# Bond dipole and polarisability from the affinity of an oxygen-terminated diamond surface

The electron affinity $\chi$ is the vacuum level just outside the surface minus the conduction-band edge at the surface. A layer of surface bonds with dipole moments shifts it. This page recovers the dipole and the polarisability of one bond from affinities at a few coverages, and carries the errors of the data through to the answer.

## The problem

A model oxygen-terminated diamond surface has $n$ oxygen bonds per area. The affinities below are made for this exercise and rounded to two decimals, as data are.

| Label | Coverage $n$ (cm$^{-2}$) | Affinity $\chi$ (eV) |
|---|---|---|
| 0 | 0 | 0.41 |
| 1 | 4 × 10¹⁴ | 1.07 |
| 3 | 8 × 10¹⁴ | 1.46 |
| 2 | 1.6 × 10¹⁵ | 1.79 |

Each affinity has an independent error of zero mean and standard uncertainty $s$ = 0.02 eV, rounding included. The coverages share one calibration factor, whose relative standard uncertainty is $t$ = 3 %.

1. Find the dipole $m_0$ of an isolated bond and its polarisability volume $a$ from data 0, 1 and 2.
2. Find their standard uncertainties and their correlation.
3. Test the model on datum 3, which takes no part in the inversion.
4. Find the highest affinity that the model allows, with its uncertainty.

## The model

**Premises.** The bonds are point dipoles normal to the surface. At each coverage they form a square array with lattice constant $n^{-1/2}$. Each responds linearly to the field of the others, and the substrate adds no field at the bonds. The parameters $m_0$ and $a$, and the affinity $\chi_0$ without the layer, don't depend on coverage.

**Conventions.** The $z$ axis points out of the diamond. A dipole is positive when its positive end points outward, so the reversed dipole of the oxygen bond has $m_0<0$. The polarisability in SI units is $4\pi\varepsilon_0 a$, and $q>0$ is the elementary charge.

### Potential step

Let $\rho(z)$ be the charge density averaged over the plane. The layer is neutral, and the averaged field vanishes on both sides of it. Multiply Poisson's equation $\phi''=-\rho/\varepsilon_0$ by $z$ and integrate by parts across the layer:

$$\int z\,\phi''\,dz=-\left(\phi_\text{out}-\phi_\text{in}\right)
\quad\Rightarrow\quad
\phi_\text{out}-\phi_\text{in}=\frac{1}{\varepsilon_0}\int z\,\rho\,dz=\frac{np}{\varepsilon_0}.$$

Here $p$ is the actual moment of each bond. An electron has charge $-q$, so the vacuum level moves by $-q$ times this step:

$$\chi-\chi_0=-\frac{q\,n\,p}{\varepsilon_0}.$$

A negative $p$ raises the affinity.

### Depolarisation

A normal dipole $p$ produces the field $E_z=-p/(4\pi\varepsilon_0r^3)$ at distance $r$ in its own plane. The sum over all other sites of the square array is

$$E=-\frac{S\,n^{3/2}}{4\pi\varepsilon_0}\,p,\qquad
S=\sum_{(i,j)\neq(0,0)}\frac{1}{(i^2+j^2)^{3/2}}.$$

Jacobi's two-square theorem counts the sites at each distance and turns the double sum into a product:

$$S=4\,\zeta(3/2)\,\beta(3/2),\qquad \beta(s)=\sum_{k\ge0}\frac{(-1)^k}{(2k+1)^s}.$$

Its value is $S$ = 9.0336. A direct sum confirms it. Add the terms with $|i|,|j|\le30$, and replace the rest by the integral of $r^{-3}$ outside a square of half-width $L=30+1/2$. That integral is

$$8\int_0^{\pi/4}\frac{\cos\theta}{L}\,d\theta=\frac{4\sqrt2}{L},$$

and the total is 9.0336.

Each bond obeys $p=m_0+4\pi\varepsilon_0aE=m_0-Sa\,n^{3/2}p$. Solving for $p$ and inserting it in the shift gives

$$\boxed{\;\chi-\chi_0=-\frac{q\,m_0\,n}{\varepsilon_0\left(1+S\,a\,n^{3/2}\right)}\;}$$

## Inversion

Write $\mu=-m_0$ and $D_i=\chi_i-\chi_0$. The formula becomes a straight line when $n/D$ is plotted against $n^{3/2}$:

$$y_i\equiv\frac{n_i}{D_i}=A\,(1+S\,a\,x_i),\qquad x_i\equiv n_i^{3/2},\qquad A=\frac{\varepsilon_0}{q\mu}.$$

Two points fix the line. With $Q=x_2y_1-x_1y_2$, its intercept is $A=Q/(x_2-x_1)$ and its slope is $(y_2-y_1)/(x_2-x_1)$. Therefore

$$\mu=\frac{\varepsilon_0\,(x_2-x_1)}{q\,Q},\qquad
a=\frac{y_2-y_1}{S\,Q}.$$

The solution is unique. For $n_2>n_1$ and positive shifts, it has $\mu>0$ and $a>0$ when

$$1<\frac{y_2}{y_1}<\left(\frac{n_2}{n_1}\right)^{3/2}.$$

**Numbers.** The shifts are $D_1$ = 0.660 eV and $D_2$ = 1.38 eV. The ratio $y_2/y_1$ is 1.91, and its upper bound is 8, so the data are admissible. The inversion gives

- $m_0$ = −0.504 debye, negative as a reversed dipole requires;
- $a$ = 2.08 Å$^3$.

**What depolarisation does here.** The actual moment has magnitude $\varepsilon_0D/(qn)$. This is 0.438 debye at coverage 1 and 0.229 debye at coverage 2. The fall between them determines $a$. The extrapolation to zero coverage determines $m_0$.

## How errors carry through

### Affinity errors

Let $e_0,e_1,e_2$ be small errors in the three affinities. The reference enters both shifts, so $\delta D_1=e_1-e_0$ and $\delta D_2=e_2-e_0$. The errors of the shifts are correlated even though those of the affinities are independent.

At fixed coverage, $\delta y_i=-y_i\,\delta D_i/D_i$. To first order, the logarithm of $\mu$ changes by

$$\frac{\delta\mu}{\mu}=w_1\frac{\delta D_1}{D_1}-w_2\frac{\delta D_2}{D_2},\qquad
w_1=\frac{x_2y_1}{Q},\quad w_2=\frac{x_1y_2}{Q}.$$

For $a$, the contributions of numerator and denominator combine into a single factor:

$$\frac{\delta a}{a}=g\left(\frac{\delta D_1}{D_1}-\frac{\delta D_2}{D_2}\right),\qquad
g=\frac{y_1y_2(x_2-x_1)}{(y_2-y_1)\,Q}.$$

The equal and opposite coefficients have a simple origin: multiplying both shifts by one factor leaves $a$ unchanged and multiplies $\mu$ by that factor.

With $u_i=Sa\,x_i$, substitution of the fitted line gives

$$g=\frac{(1+u_1)(1+u_2)}{u_2-u_1}.$$

When both $u_i$ tend to zero, $g$ grows as $1/(u_2-u_1)$. Dilute layers therefore give a poor hold on $a$. For the present data $u_1$ = 0.150, $u_2$ = 1.20 and $g$ = 2.41.

Now collect the coefficients of each affinity error:

$$\frac{\delta\mu}{\mu}=\sum_{k=0}^{2}M_ke_k,\qquad
\frac{\delta a}{a}=\sum_{k=0}^{2}P_ke_k,$$

$$M_1=\frac{w_1}{D_1},\quad M_2=-\frac{w_2}{D_2},\quad M_0=-(M_1+M_2),$$

$$P_1=\frac{g}{D_1},\quad P_2=-\frac{g}{D_2},\quad P_0=-(P_1+P_2).$$

The table compares these linear changes with a full repeat of the inversion after one affinity is raised by $s$.

| Raised datum | $\mu$, linear (%) | $\mu$, repeated (%) | $a$, linear (%) | $a$, repeated (%) |
|---|---|---|---|---|
| $\chi_0$ | −3.53 | −3.52 | −3.81 | −3.85 |
| $\chi_1$ | 3.98 | 4.02 | 7.30 | 7.37 |
| $\chi_2$ | −0.455 | −0.447 | −3.49 | −3.43 |

The differences between linear and repeated columns are the higher orders in $s$. In the linear columns, $\chi_1$ has the largest effect on both parameters. Halving the variance of $\chi_1$ therefore lowers both parameter variances more than halving that of either other affinity.

### Coverage calibration

Multiply all coverages by $\lambda$ and keep the affinities. Then $x_i$ gains a factor $\lambda^{3/2}$, $y_i$ gains $\lambda$, and $Q$ gains $\lambda^{5/2}$. The inversion formulas give

$$\mu\to\lambda^{-1}\mu,\qquad a\to\lambda^{-3/2}a.$$

A small relative error $\epsilon=\lambda-1$ thus contributes $-\epsilon$ to $\delta\mu/\mu$ and $-\tfrac32\epsilon$ to $\delta a/a$.

### Combined result

The calibration error is taken as independent of the affinity errors. The variances and the covariance are

$$\sigma_\mu^2=s^2\sum_kM_k^2+t^2,\qquad
\sigma_a^2=s^2\sum_kP_k^2+\tfrac94t^2,$$

$$C=s^2\sum_kM_kP_k+\tfrac32t^2.$$

Here $\sigma_\mu$ and $\sigma_a$ are relative uncertainties. They amount to 6.1 % and 10 %, so

- $m_0$ = −0.504 debye with standard uncertainty 0.031 debye;
- $a$ = 2.08 Å$^3$ with standard uncertainty 0.21 Å$^3$.

The correlation coefficient of $\mu$ and $a$ is $C/(\sigma_\mu\sigma_a)$ = 0.94. It is positive: an error that makes the bare dipole too large tends to make the polarisability too large as well.

## Test on the unused datum

The inferred parameters predict a shift $F_3=q\mu n_3/[\varepsilon_0(1+u_3)]$, with $u_3=Sa\,n_3^{3/2}$. The predicted affinity is 1.48 eV. The residual, datum minus prediction, is $R$ = −0.016 eV.

The uncertainty of $R$ includes the error $e_3$ of the new datum and the errors already present in the prediction. Differentiating the shift formula gives

$$\frac{\delta F_3}{F_3}=\frac{\delta\mu}{\mu}-\frac{u_3}{1+u_3}\frac{\delta a}{a},\qquad
\delta R=e_3-e_0-\delta F_3.$$

The calibration error cancels, because $\mu n$ and $a n^{3/2}$ are unchanged when all coverages are multiplied by $\lambda$. With $L_k=M_k-P_ku_3/(1+u_3)$,

$$\sigma_R=s\sqrt{1+(1+F_3L_0)^2+(F_3L_1)^2+(F_3L_2)^2}.$$

This equals 0.029 eV. The residual lies within one standard uncertainty, so datum 3 gives no reason to reject the model.

Datum 3 lies slightly below the model curve, whereas data 0, 1 and 2 lie on it because they fix its parameters. The figure shows the affinity against coverage for $\chi_0$ = 0.41 eV, $m_0$ = −0.504 debye and $a$ = 2.08 Å$^3$. The curve flattens as depolarisation grows, and beyond the largest coverage in the data it passes through a broad maximum.

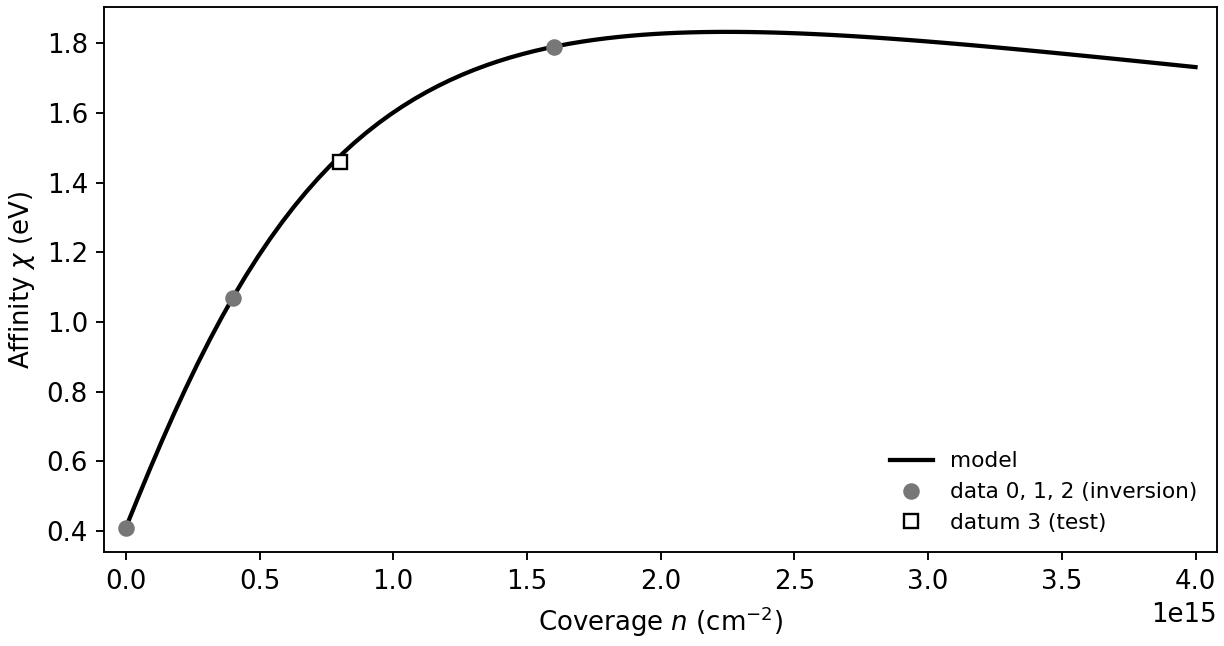

## The ceiling of the affinity

More bonds add dipoles but also depolarise them. The derivative of $n/(1+Sa\,n^{3/2})$ vanishes when $Sa\,n^{3/2}=2$. The shift rises below this coverage and falls above it, so the maximum lies at

$$n_*=\left(\frac{2}{S\,a}\right)^{2/3},\qquad
F_*=\frac{q\mu n_*}{3\varepsilon_0},\qquad
\chi_\text{max}=\chi_0+F_*.$$

The inferred parameters give $n_*$ = 2.25 × 10¹⁵ cm$^{-2}$, which is above the largest coverage in the data. The ceiling is an extrapolation under the same premises: $\chi_\text{max}$ = 1.83 eV.

Since $F_*\propto\mu a^{-2/3}$, its relative error is $\delta\mu/\mu-\tfrac23\,\delta a/a$. The calibration contributions are $-\epsilon$ and $+\epsilon$, and they cancel. With $K_k=M_k-\tfrac23P_k$,

$$\sigma_\text{max}=s\sqrt{(1+F_*K_0)^2+(F_*K_1)^2+(F_*K_2)^2}.$$

The result is 0.030 eV. Treating $\chi_0$, $\mu$ and $a$ as independent would give 0.13 eV. The larger value comes from dropping the covariances, since both calculations start from the same data errors.

## Sign of the dipole and negative affinity

For the reversed dipole, $\chi=\chi_0+D(n)$ with $D(n)\ge0$. Since the inferred model has $\chi_0>0$, no coverage makes its affinity negative.

Consider a model twin, assumed to have the same $\chi_0$, $a$ and $|m_0|$ but with the positive end outward. Its affinity is $\chi_0-D(n)$. In terms of $v=n/n_*$ and $f=\chi_0/F_*$, the zero of its affinity satisfies

$$3v=f\left(1+2v^{3/2}\right).$$

The shift climbs from zero to $F_*$ at $v=1$ and then tends back to zero. Negative affinity therefore requires $f<1$, and it occurs between two roots. The lower root is the critical coverage. Here $f$ = 0.288, and the critical coverage of the twin is 2.30 × 10¹⁴ cm$^{-2}$.